\section*{How hot does a filament get when the oxide cools it?}

A conducting filament of length $L$ and radius $a$ joins two electrodes. An oxide sleeve surrounds it out to radius $b$. The coordinate $x$ runs along the filament from its mid-point, so the electrodes sit at $x=\pm L/2$. Both electrodes and the outer surface of the sleeve are held at the temperature $T_0$, and $\theta(x)=T(x)-T_0$ is the temperature rise.

The premises are these:
\begin{itemize}
\item the state is steady;
\item the heating $q$ per volume and the axial conductivity $k$ are constant along the filament;
\item one temperature describes each cross-section of area $A=\pi a^2$;
\item heat crosses the sleeve radially, and the temperature is continuous where filament and sleeve meet.
\end{itemize}

At each line marked \textbf{Predict}, stop and write down your answer before reading on.

\subsection*{Problem 1: The heat balance of a slice}

Let the sleeve carry away the heat $g\,\theta$ per unit time and unit length of filament, where $g$ is a constant. Find the differential equation for $\theta(x)$, and identify the length that it contains.

\textbf{Predict.} A slice gains heat in one way besides conduction and loses it in one way besides conduction. Which sign will each term carry?

\subsubsection*{Solution}

The heat flow in the direction of increasing $x$ is $J=-kA\,d\theta/dx$. For a slice between $x$ and $x+dx$, heat in equals heat out:
\begin{equation}
J(x)+qA\,dx=J(x+dx)+g\,\theta\,dx .
\end{equation}
Dividing by $dx$ and letting $dx$ go to zero gives $dJ/dx=qA-g\theta$. Inserting $J$ gives
\begin{equation}
kA\,\frac{d^2\theta}{dx^2}=g\,\theta-qA .
\end{equation}
Division by $kA$ leaves the coefficient $g/(kA)$ in front of $\theta$. It has the dimension of an inverse length squared, which defines the thermal healing length $s$:
\begin{equation}
\frac{d^2\theta}{dx^2}-\frac{\theta}{s^2}=-\frac{q}{k},
\qquad s^2=\frac{kA}{g}.
\label{eq:ode}
\end{equation}
A better conducting filament lengthens $s$, and a stronger lateral loss shortens it.

\subsection*{Problem 2: The healing length from the geometry}

The sleeve has the thermal conductivity $k_{\mathrm{ox}}$. Find $g$ and $s$. Then find how much hotter the filament axis is than the filament surface, if the heat that leaves sideways is generated evenly over the cross-section.

\textbf{Predict.} If the outer radius $b$ grows while $a$ stays fixed, does $s$ grow in proportion to $b$, or more slowly?

\subsubsection*{Solution}

Let $w=g\theta$ be the heat leaving per unit length. No heat is generated in the sleeve, so the same $w$ crosses every cylinder of radius $r$ between $a$ and $b$:
\begin{equation}
w=-2\pi r\,k_{\mathrm{ox}}\,\frac{dT}{dr}.
\end{equation}
Integration from the filament surface to the outer surface gives
\begin{equation}
\theta=\int_a^b\frac{w}{2\pi k_{\mathrm{ox}}\,r}\,dr
=\frac{w}{2\pi k_{\mathrm{ox}}}\ln\frac{b}{a},
\qquad
g=\frac{2\pi k_{\mathrm{ox}}}{\ln(b/a)} .
\end{equation}
With $A=\pi a^2$ the healing length follows:
\begin{equation}
s=a\,\sqrt{\frac{k}{2k_{\mathrm{ox}}}\ln\frac{b}{a}} .
\label{eq:s}
\end{equation}
The outer radius enters through the square root of a logarithm. For large $b/a$ the healing length therefore grows more slowly than $b$.

For the second part, look inside the filament. The cylinder of radius $r<a$ encloses the fraction $r^2/a^2$ of the sideways heat, so
\begin{equation}
-2\pi r\,k\,\frac{dT}{dr}=w\,\frac{r^2}{a^2}.
\end{equation}
The drop from axis to surface is
\begin{equation}
\delta=\int_0^a\frac{w\,r}{2\pi k a^2}\,dr=\frac{w}{4\pi k}
=\frac{a^2}{4s^2}\,\theta ,
\label{eq:radial}
\end{equation}
where the last step uses $w=g\theta$ and $g=k\pi a^2/s^2$. The ratio $a^2/(4s^2)$ thus measures how well one temperature describes a cross-section.

\subsection*{Problem 3: The temperature profile}

Solve Eq.~(\ref{eq:ode}) for cold ends, $\theta(\pm L/2)=0$.

\textbf{Predict.} Suppose the ends were infinitely far away and $\theta$ did not depend on $x$. What value would Eq.~(\ref{eq:ode}) give?

\subsubsection*{Solution}

A constant $\theta$ has no second derivative, so Eq.~(\ref{eq:ode}) gives $\theta=qs^2/k$. This is one particular solution. The equation without its source, $\theta''=\theta/s^2$, has the solutions $\cosh(x/s)$ and $\sinh(x/s)$.

\textbf{Predict.} Which of the two can appear here?

The source and both end conditions are unchanged when $x$ becomes $-x$, so the even function remains:
\begin{equation}
\theta(x)=\frac{qs^2}{k}+C\cosh\frac{x}{s}.
\end{equation}
The condition at $x=L/2$ fixes $C=-(qs^2/k)/\cosh(L/2s)$. By symmetry the other end is then cold as well. The profile is
\begin{equation}
\theta(x)=\frac{qs^2}{k}\left[1-\frac{\cosh(x/s)}{\cosh(L/2s)}\right].
\label{eq:profile}
\end{equation}
Since $\cosh(x/s)$ is smallest at $x=0$, the filament is hottest at its mid-point.

\subsection*{Problem 4: The mid-point rise and its two limits}

Write the mid-point rise $\Delta T=\theta(0)$. Find its limits for $s\gg L$ and for $s\ll L$, and show that $\Delta T$ lies below both limiting expressions.

\textbf{Predict.} When $s$ becomes very large, the prefactor $qs^2/k$ diverges. Does $\Delta T$ diverge too?

\subsubsection*{Solution}

Setting $x=0$ in Eq.~(\ref{eq:profile}) gives
\begin{equation}
\Delta T=\frac{qs^2}{k}\left[1-\frac{1}{\cosh u}\right],
\qquad u=\frac{L}{2s}.
\label{eq:mid}
\end{equation}
For $s\gg L$ the variable $u$ is small, and the bracket has the expansion
\begin{equation}
1-\frac{1}{\cosh u}=\frac{u^2}{2}-\frac{5u^4}{24}+\dots
\end{equation}
The factor $u^2=L^2/(4s^2)$ cancels the growth of $s^2$, so $\Delta T$ stays finite:
\begin{equation}
\Delta T=\frac{qL^2}{8k}\left[1-\frac{5L^2}{48s^2}+\dots\right]
\;\longrightarrow\;\frac{qL^2}{8k}.
\label{eq:short}
\end{equation}
This is the rise of a filament without lateral loss. The first correction is negative, because the sleeve removes heat.

For $s\ll L$ the term $1/\cosh u$ vanishes, and $\Delta T\to qs^2/k$. The mid-point then balances heating against lateral loss alone.

Now compare the full result with both expressions. For $u>0$ the bracket is smaller than 1, so $\Delta T<qs^2/k$. The derivative of the bracket is $\tanh u/\cosh u$. This is smaller than $u$, because $\tanh u<u$ and $\cosh u>1$. Integration from zero shows that the bracket is smaller than $u^2/2$, so $\Delta T<qL^2/(8k)$. Each limiting expression leaves out one path of heat loss, and each therefore overestimates the rise.

\subsection*{Problem 5: Where the heat goes}

Find the fraction $f_{\mathrm{end}}$ of the generated heat that leaves through the two electrodes.

\textbf{Predict.} Which one quantity can this fraction depend on?

\subsubsection*{Solution}

The heat flow into the electrode at $x=L/2$ is
\begin{equation}
J(L/2)=-kA\left.\frac{d\theta}{dx}\right|_{L/2}=qAs\,\tanh u .
\end{equation}
The other electrode receives the same amount. The total heat generated per unit time is $qAL=2qAsu$, so
\begin{equation}
f_{\mathrm{end}}=\frac{2qAs\tanh u}{2qAsu}=\frac{\tanh u}{u}.
\label{eq:fraction}
\end{equation}
The fraction depends on $u$ alone, and the remainder $1-f_{\mathrm{end}}$ enters the oxide. As a check, the lateral loss can be integrated directly from the profile:
\begin{equation}
\int_{-L/2}^{L/2}g\,\theta\,dx=qA\left(L-2s\tanh u\right).
\end{equation}
Adding the two electrode flows restores $qAL$.

\subsection*{Problem 6: The length that a fixed power heats most}

Let the total power $P=qAL$ be fixed, together with $A$, $k$ and $s$. Which length $L$ gives the hottest mid-point?

\textbf{Predict.} A very short filament lies close to its cold electrodes. A very long one spreads the power thinly. What does this say about $\Delta T$ as a function of $L$?

\subsubsection*{Solution}

With $q=P/(AL)$ and $L=2su$, Eq.~(\ref{eq:mid}) becomes
\begin{equation}
\Delta T=\frac{Ps}{2Ak}\,F(u),\qquad
F(u)=\frac{1}{u}\left[1-\frac{1}{\cosh u}\right].
\label{eq:power}
\end{equation}
$F$ behaves as $u/2$ for small $u$ and as $1/u$ for large $u$. It vanishes in both limits and is positive between them, so it has a maximum.

The derivative $F'(u)$ has the sign of $u\tanh u-(\cosh u-1)$. Dividing by the positive factor $\tanh u$ turns this into the sign of $u-h(u)$, where
\begin{equation}
h(u)=\frac{(\cosh u-1)\cosh u}{\sinh u}=\sinh u-\tanh\frac{u}{2}.
\end{equation}

\textbf{Predict.} Can $h(u)=u$ have more than one positive solution?

The second derivative of $h$ is positive for $u>0$, because $\sinh u$ and $-\tanh(u/2)$ both curve upward there. At the origin $h=0$ and $h'=1/2$, so $h$ starts below the line $u$. A curve that bends upward and outgrows the line crosses it once. The solution is $u^*=$ 1.506, and the best length is
\begin{equation}
L^*=2u^*s .
\end{equation}
This is 3.01 healing lengths. Below $L^*$ a longer filament is hotter at the same power, and above $L^*$ it is cooler.

\subsection*{Problem 7: A Ta$_2$O$_5$ filament in an SiO$_2$ sidewall cell}

In a model sidewall cell, a conducting filament in Ta$_2$O$_5$ is surrounded by SiO$_2$. The filament has length 40 nm and radius 5 nm, and the SiO$_2$ sleeve reaches out to radius 15 nm. The electrodes and the outer sleeve surface are at 300 K. The filament carries 0.15 mA at 1.0 V, and the whole voltage drops evenly along it.

The two conductivities are assumed parameters: $k=$ 10 W/(m\,K) for the filament and $k_{\mathrm{ox}}=$ 1.2 W/(m\,K) for the sleeve. The temperatures found below belong to this model.

Find the healing length, the mid-point temperature and the share of heat that enters the oxide. Then decide whether a shorter filament would be hotter at the same power.

\textbf{Predict.} The formula $qL^2/(8k)$ ignores the oxide. Do you expect it to be close to the full result here? Compare $s$ with $L$ before you answer.

\subsubsection*{Solution}

\textbf{Healing length.} Equation~(\ref{eq:s}) gives $s=$ 10.7 nm, and hence $u=L/(2s)=$ 1.87. The healing length is shorter than the filament, so the condition $s\gg L$ is not met.

\textbf{One temperature per cross-section.} The ratio in Eq.~(\ref{eq:radial}) is $a^2/(4s^2)=$ 0.0546. The axis exceeds the surface by less than one tenth of the surface rise.

\textbf{Mid-point rise.} The power is the product of current and voltage, 0.150 mW, and $q=P/(\pi a^2L)$. The three expressions from Problem 4 give:

\begin{center}
\begin{tabular}{lll}
Heat paths included & Expression & Rise (K) \\
\hline
electrodes alone & $qL^2/(8k)$ & 955 \\
oxide alone & $qs^2/k$ & 546 \\
electrodes and oxide & $(qs^2/k)\,[1-1/\cosh u]$ & 382
\end{tabular}
\end{center}

The mid-point temperature is therefore 682 K. The formula without lateral loss overestimates the rise by a factor of 2.50. The formula without end loss lies closer to the full result, yet it too is too high.

\textbf{Heat paths.} From Eq.~(\ref{eq:fraction}), the electrodes take 51.0 per cent of the heat, and the SiO$_2$ takes the remaining 49.0 per cent.

\textbf{Predict.} The filament can be shortened while the voltage and current are adjusted to keep $P$ fixed. Will the mid-point warm or cool at first?

\textbf{Length at fixed power.} Problem 6 gives $L^*=$ 32.2 nm, which is shorter than the present filament. Shortening it to $L^*$ therefore warms the mid-point, and the rise becomes 392 K. Shortening it further cools the mid-point again.

The full mid-point rise peaks at $L^*$ and stays below both limiting expressions, approaching the one for electrodes alone in short filaments and the one for oxide alone in long ones. All three are plotted against the filament length $L$ on logarithmic axes, with the power fixed at $P=$ 0.150 mW, the radii at $a=$ 5 nm and $b=$ 15 nm, and the conductivities at $k=$ 10 W/(m\,K) and $k_{\mathrm{ox}}=$ 1.2 W/(m\,K).

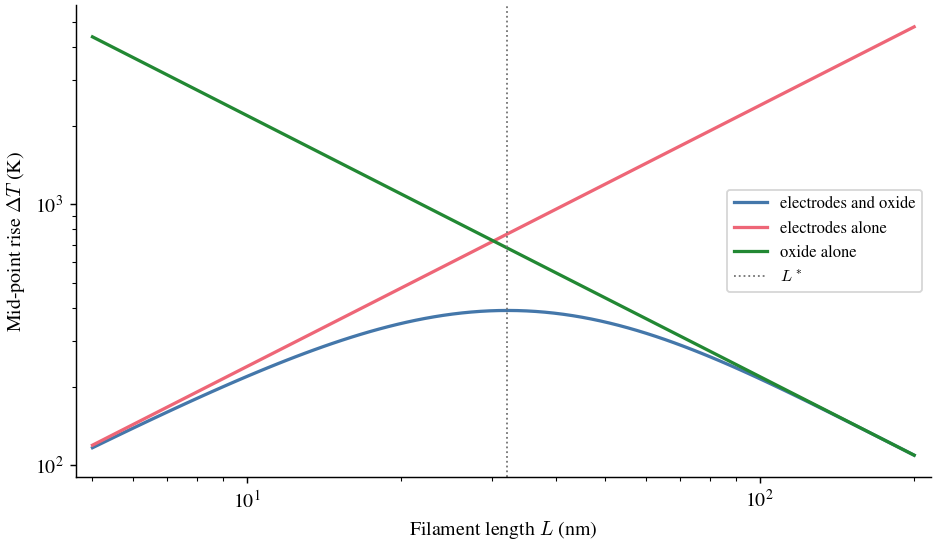

